\section*{Even- and odd-mode impedances of a parallel-coupled filter section}

\subsection*{Premises and conventions}

Two identical, lossless, parallel conductors run above or between common ground planes in a homogeneous dielectric and carry TEM waves. Both have length $\ell$. The time factor is $e^{j\omega t}$. The symmetry of the pair separates its waves into an even mode, with equal voltages and equal currents on the two conductors, and an odd mode, with opposite voltages and opposite currents. The mode impedances $Z_{0e}$ and $Z_{0o}$ are each defined as the voltage of one conductor to ground divided by the current in that conductor, for a travelling wave of the mode. Since the dielectric is homogeneous, both modes have the same phase constant $\beta$ and the same electrical length $\theta=\beta\ell$, taken in the range $0<\theta<\pi$.

Port 1 is the end of conductor $a$ at $x=0$. Port 2 is the end of conductor $b$ at $x=\ell$. The other two ends are ideal open circuits. Port currents $I_1$ and $I_2$ are positive when they flow into the section.

The circuit to be matched consists of a line of impedance $Z_0$ and electrical length $\theta$, an ideal admittance inverter with a frequency-independent constant $J>0$, and a second line equal to the first. Midband is $\theta=\pi/2$, where every line is a quarter wave long. The aim is to choose $Z_{0e}$ and $Z_{0o}$ so that the transmission matrices of the section and of this circuit agree at midband and to first order in
\begin{equation}
\delta=\theta-\frac{\pi}{2}.
\end{equation}

\subsection*{Impedance matrix of the section}

Consider one mode of impedance $Z$, with current $I_0$ fed in at $x=0$ and no current at $x=\ell$. The line equations are
\begin{equation}
\frac{dV}{dx}=-j\beta Z I,\qquad \frac{dI}{dx}=-\frac{j\beta}{Z}V .
\end{equation}
The functions
\begin{equation}
I(x)=I_0\frac{\sin\beta(\ell-x)}{\sin\theta},\qquad
V(x)=-jZI_0\frac{\cos\beta(\ell-x)}{\sin\theta}
\label{eq:mode}
\end{equation}
satisfy both equations, as differentiation shows, and also both end conditions. The voltages at the two ends are therefore
\begin{equation}
V(0)=-jZI_0\cot\theta,\qquad V(\ell)=-jZI_0\csc\theta .
\label{eq:ends}
\end{equation}

Now let $I_1$ enter port 1 while $I_2=0$. The currents at $x=0$ are $I_1$ on conductor $a$ and zero on conductor $b$. They are the sum of an even part, $(I_1/2,\,I_1/2)$, and an odd part, $(I_1/2,\,-I_1/2)$. Both currents vanish at $x=\ell$, so \eqref{eq:ends} applies to each mode with $I_0=I_1/2$. On conductor $a$ at $x=0$ the mode voltages add. On conductor $b$ at $x=\ell$ the odd-mode voltage enters with a minus sign. With
\begin{equation}
\Sigma=Z_{0e}+Z_{0o},\qquad \Delta=Z_{0e}-Z_{0o},
\end{equation}
this gives
\begin{equation}
Z_{11}=-\frac{j}{2}\Sigma\cot\theta,\qquad
Z_{21}=-\frac{j}{2}\Delta\csc\theta .
\label{eq:z}
\end{equation}
Rotating the section by half a turn exchanges its ports and leaves the structure unchanged. Hence $Z_{22}=Z_{11}$ and $Z_{12}=Z_{21}$.

\subsection*{Transmission matrix of the section}

The transmission matrix is defined by
\begin{equation}
\begin{pmatrix}V_1\\ I_1\end{pmatrix}=
\begin{pmatrix}A&B\\ C&D\end{pmatrix}
\begin{pmatrix}V_2\\ -I_2\end{pmatrix}.
\end{equation}
The second impedance equation, $V_2=Z_{21}I_1+Z_{11}I_2$, gives
\begin{equation}
I_1=\frac{1}{Z_{21}}V_2+\frac{Z_{11}}{Z_{21}}(-I_2).
\end{equation}
Inserting this into $V_1=Z_{11}I_1+Z_{21}I_2$ yields
\begin{equation}
A=D=\frac{Z_{11}}{Z_{21}},\qquad
B=\frac{Z_{11}^2-Z_{21}^2}{Z_{21}},\qquad
C=\frac{1}{Z_{21}} .
\label{eq:convert}
\end{equation}
With \eqref{eq:z}, the coupled section has
\begin{align}
A_{\rm c}=D_{\rm c}&=\frac{\Sigma}{\Delta}\cos\theta,\label{eq:Ac}\\
B_{\rm c}&=j\,\frac{\Delta^2-\Sigma^2\cos^2\theta}{2\Delta\sin\theta},\label{eq:Bc}\\
C_{\rm c}&=\frac{2j\sin\theta}{\Delta}.\label{eq:Cc}
\end{align}

\subsection*{Transmission matrix of the inverter circuit}

For a single line of impedance $Z_0$, \eqref{eq:ends} gives $Z_{11}=-jZ_0\cot\theta$ and $Z_{21}=-jZ_0\csc\theta$. The conversion \eqref{eq:convert} then gives its transmission matrix,
\begin{equation}
\mathbf{L}=\begin{pmatrix}\cos\theta&jZ_0\sin\theta\\ jZ_0^{-1}\sin\theta&\cos\theta\end{pmatrix}.
\end{equation}
The inverter is represented, with the phase convention used here, by
\begin{equation}
\mathbf{K}=\begin{pmatrix}0&-j/J\\ -jJ&0\end{pmatrix}.
\end{equation}
A load admittance $Y_L$ at its output imposes $-I_2=Y_LV_2$, so its input admittance is $J^2/Y_L$, as an admittance inverter requires. The first product is
\begin{equation}
\mathbf{L}\mathbf{K}=\begin{pmatrix}JZ_0\sin\theta&-jJ^{-1}\cos\theta\\
-jJ\cos\theta&(JZ_0)^{-1}\sin\theta\end{pmatrix}.
\end{equation}
Multiplication by the second $\mathbf{L}$ gives
\begin{align}
A_{\rm q}=D_{\rm q}&=\left(JZ_0+\frac{1}{JZ_0}\right)\sin\theta\cos\theta,\label{eq:Aq}\\
B_{\rm q}&=j\left(JZ_0^2\sin^2\theta-\frac{\cos^2\theta}{J}\right),\label{eq:Bq}\\
C_{\rm q}&=j\left(\frac{\sin^2\theta}{JZ_0^2}-J\cos^2\theta\right).\label{eq:Cq}
\end{align}

\subsection*{Matching at midband}

At $\theta=\pi/2$ both diagonal elements vanish in both matrices. Equality of $B$ requires $\Delta/2=JZ_0^2$, and equality of $C$ requires $2/\Delta=1/(JZ_0^2)$. These are the same condition:
\begin{equation}
Z_{0e}-Z_{0o}=2JZ_0^2 .
\label{eq:diff}
\end{equation}

For the first order in $\delta$, use $\sin\theta=\cos\delta$ and $\cos\theta=-\sin\delta$. The elements $B$ and $C$ of both circuits depend on $\cos\delta$ and $\sin^2\delta$. They are even in $\delta$ and have no linear term. The diagonal elements are
\begin{equation}
A_{\rm c}=-\frac{\Sigma}{\Delta}\delta+O(\delta^3),\qquad
A_{\rm q}=-\left(JZ_0+\frac{1}{JZ_0}\right)\delta+O(\delta^3).
\end{equation}
Their slopes agree if and only if
\begin{equation}
\frac{Z_{0e}+Z_{0o}}{Z_{0e}-Z_{0o}}=JZ_0+\frac{1}{JZ_0}.
\label{eq:slope}
\end{equation}
Multiplying \eqref{eq:slope} by \eqref{eq:diff} gives
\begin{equation}
Z_{0e}+Z_{0o}=2Z_0\left[1+(JZ_0)^2\right].
\label{eq:sum}
\end{equation}
Half the sum and half the difference of \eqref{eq:sum} and \eqref{eq:diff} are the required impedances:
\begin{equation}
\boxed{\begin{aligned}
Z_{0e}&=Z_0\left[1+JZ_0+(JZ_0)^2\right],\\
Z_{0o}&=Z_0\left[1-JZ_0+(JZ_0)^2\right].
\end{aligned}}
\label{eq:result}
\end{equation}
The two conditions are necessary and sufficient, so this pair is the unique one that matches the matrices to first order. Both impedances are positive, because $1-u+u^2=(u-\tfrac12)^2+\tfrac34$ for $u=JZ_0$.

\subsection*{Leading difference between the circuits}

Put $u=JZ_0$ and $\kappa=u+1/u$. Then \eqref{eq:diff} and \eqref{eq:slope} read $\Delta=2uZ_0$ and $\Sigma=\kappa\Delta$. Expansion of \eqref{eq:Bc} and \eqref{eq:Bq} to second order gives
\begin{align}
B_{\rm c}&=juZ_0\left[1+\left(\tfrac12-\kappa^2\right)\delta^2\right]+O(\delta^4),\\
B_{\rm q}&=juZ_0\left[1-\left(1+u^{-2}\right)\delta^2\right]+O(\delta^4).
\end{align}
Since $\kappa^2=u^2+2+u^{-2}$, their difference is
\begin{equation}
B_{\rm c}-B_{\rm q}=-juZ_0\left(\tfrac12+u^2\right)\delta^2+O(\delta^4).
\end{equation}
Likewise, the brackets of $C_{\rm c}$ and $C_{\rm q}$, relative to the common midband value $j/(uZ_0)$, are $1-\delta^2/2$ and $1-(1+u^2)\delta^2$, so that
\begin{equation}
C_{\rm c}-C_{\rm q}=\frac{j}{uZ_0}\left(\tfrac12+u^2\right)\delta^2+O(\delta^4).
\end{equation}
Relative to their midband values, $B$ and $C$ thus differ by equal and opposite amounts of leading magnitude $(\tfrac12+u^2)\delta^2$.

\subsection*{Illustration: a one-resonator filter at 140 GHz}

Take a model fused-silica interposer in which the conductors are fully embedded in a lossless, nonmagnetic dielectric with an assumed, frequency-independent relative permittivity $\varepsilon_r$ of 3.8. Two identical coupled sections are cascaded between terminations $Z_0$ of 50 $\Omega$, and the sections interact through their common port alone. In the inverter circuit, the two adjoining inner lines form a half-wave resonator between two inverters. The design value of $JZ_0$ is 0.25, so $J$ is 5 mS.

Equation \eqref{eq:result} gives $Z_{0e}$ = 65.6 $\Omega$ and $Z_{0o}$ = 40.6 $\Omega$. With $c$ the speed of light in vacuum and $f_0$ the midband frequency, the length of each section is
\begin{equation}
\ell=\frac{c}{4f_0\sqrt{\varepsilon_r}},
\end{equation}
which is 275 $\mu$m.

The bandwidth tests the equivalence. Write $B=jZ_0b$ and $C=jg/Z_0$ for one section, with $A$, $b$ and $g$ real. Reciprocity gives $A^2+bg=1$. Squaring the section matrix gives the elements of the cascade:
\begin{equation}
A'=D'=A^2-bg,\qquad b'=2Ab,\qquad g'=2Ag .
\end{equation}
The transmission coefficient between equal terminations is $S_{21}=2/(A'+B'/Z_0+C'Z_0+D')$. Since $A'^2+b'g'=1$,
\begin{equation}
\frac{1}{|S_{21}|^2}=A'^2+\frac{(b'+g')^2}{4}
=1+\frac{(b'-g')^2}{4}=1+A^2(g-b)^2 .
\end{equation}
At midband $A=0$ and the transmission is complete. The half-power points satisfy $|A(g-b)|=1$.

For the coupled lines, \eqref{eq:Ac}--\eqref{eq:Cc} turn this condition, for $\delta>0$, into
\begin{equation}
\kappa\tan\delta_{\rm c}\left[\frac1u-u+u(2+u^2)\sin^2\delta_{\rm c}\right]=1 .
\label{eq:half}
\end{equation}
For $0<u<1$ the left side rises steadily from zero without bound on $0<\delta_{\rm c}<\pi/2$, so there is one root. For the inverter circuit, \eqref{eq:Bq} and \eqref{eq:Cq} give $g-b=1/u-u$ at every $\delta$, and the half-power point nearest midband follows from
\begin{equation}
\sin 2\delta_{\rm q}=\frac{2u^2}{1-u^4},
\end{equation}
whose right side is below one for the chosen $u$.

Because $\theta=\pi f/(2f_0)$, and because the response is even in $\delta$, the full half-power bandwidth is $4f_0\delta/\pi$. The root of \eqref{eq:half} is $\delta_{\rm c}$ = 0.06263 rad, and the coupled-line filter has a bandwidth of 11.16 GHz. The inverter circuit has 11.21 GHz. The coupled-line value is smaller by 0.45 percent. At this band edge the leading relative difference in $B$ and $C$, $(\tfrac12+u^2)\delta_{\rm c}^2$, is 0.22 percent.

The plot below shows the transmission $|S_{21}|^2$ of both filters against the distance from midband, which is the same on either side, for $JZ_0$ = 0.25 and $f_0$ = 140 GHz. The curves nearly coincide through the half-power level and separate farther out. There the coupled lines transmit less and less, while the transmission of the inverter circuit passes through a minimum and rises again.

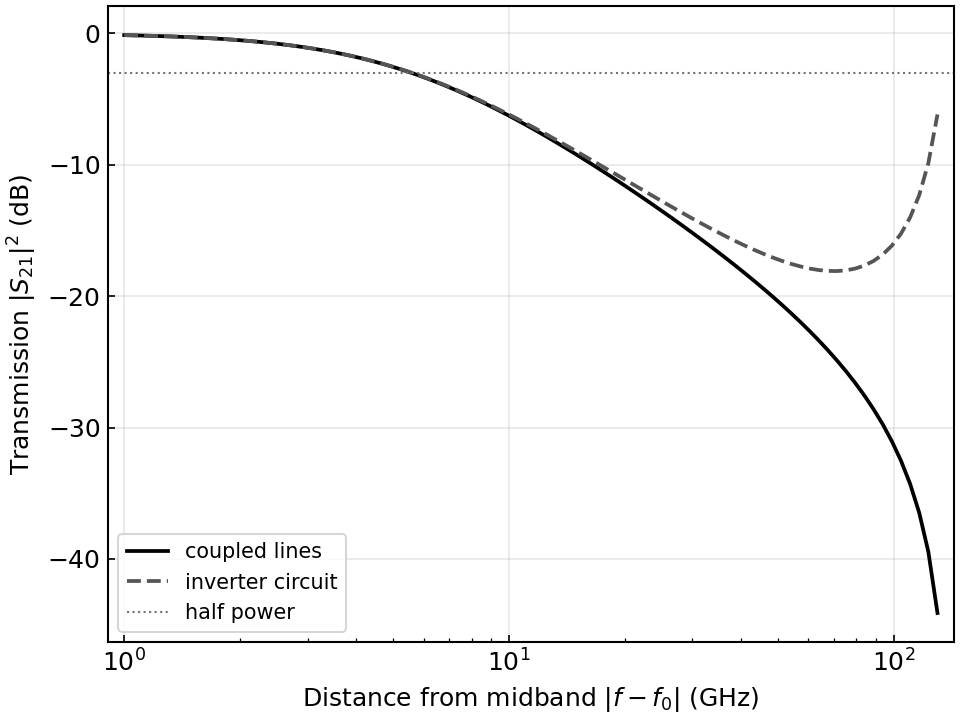

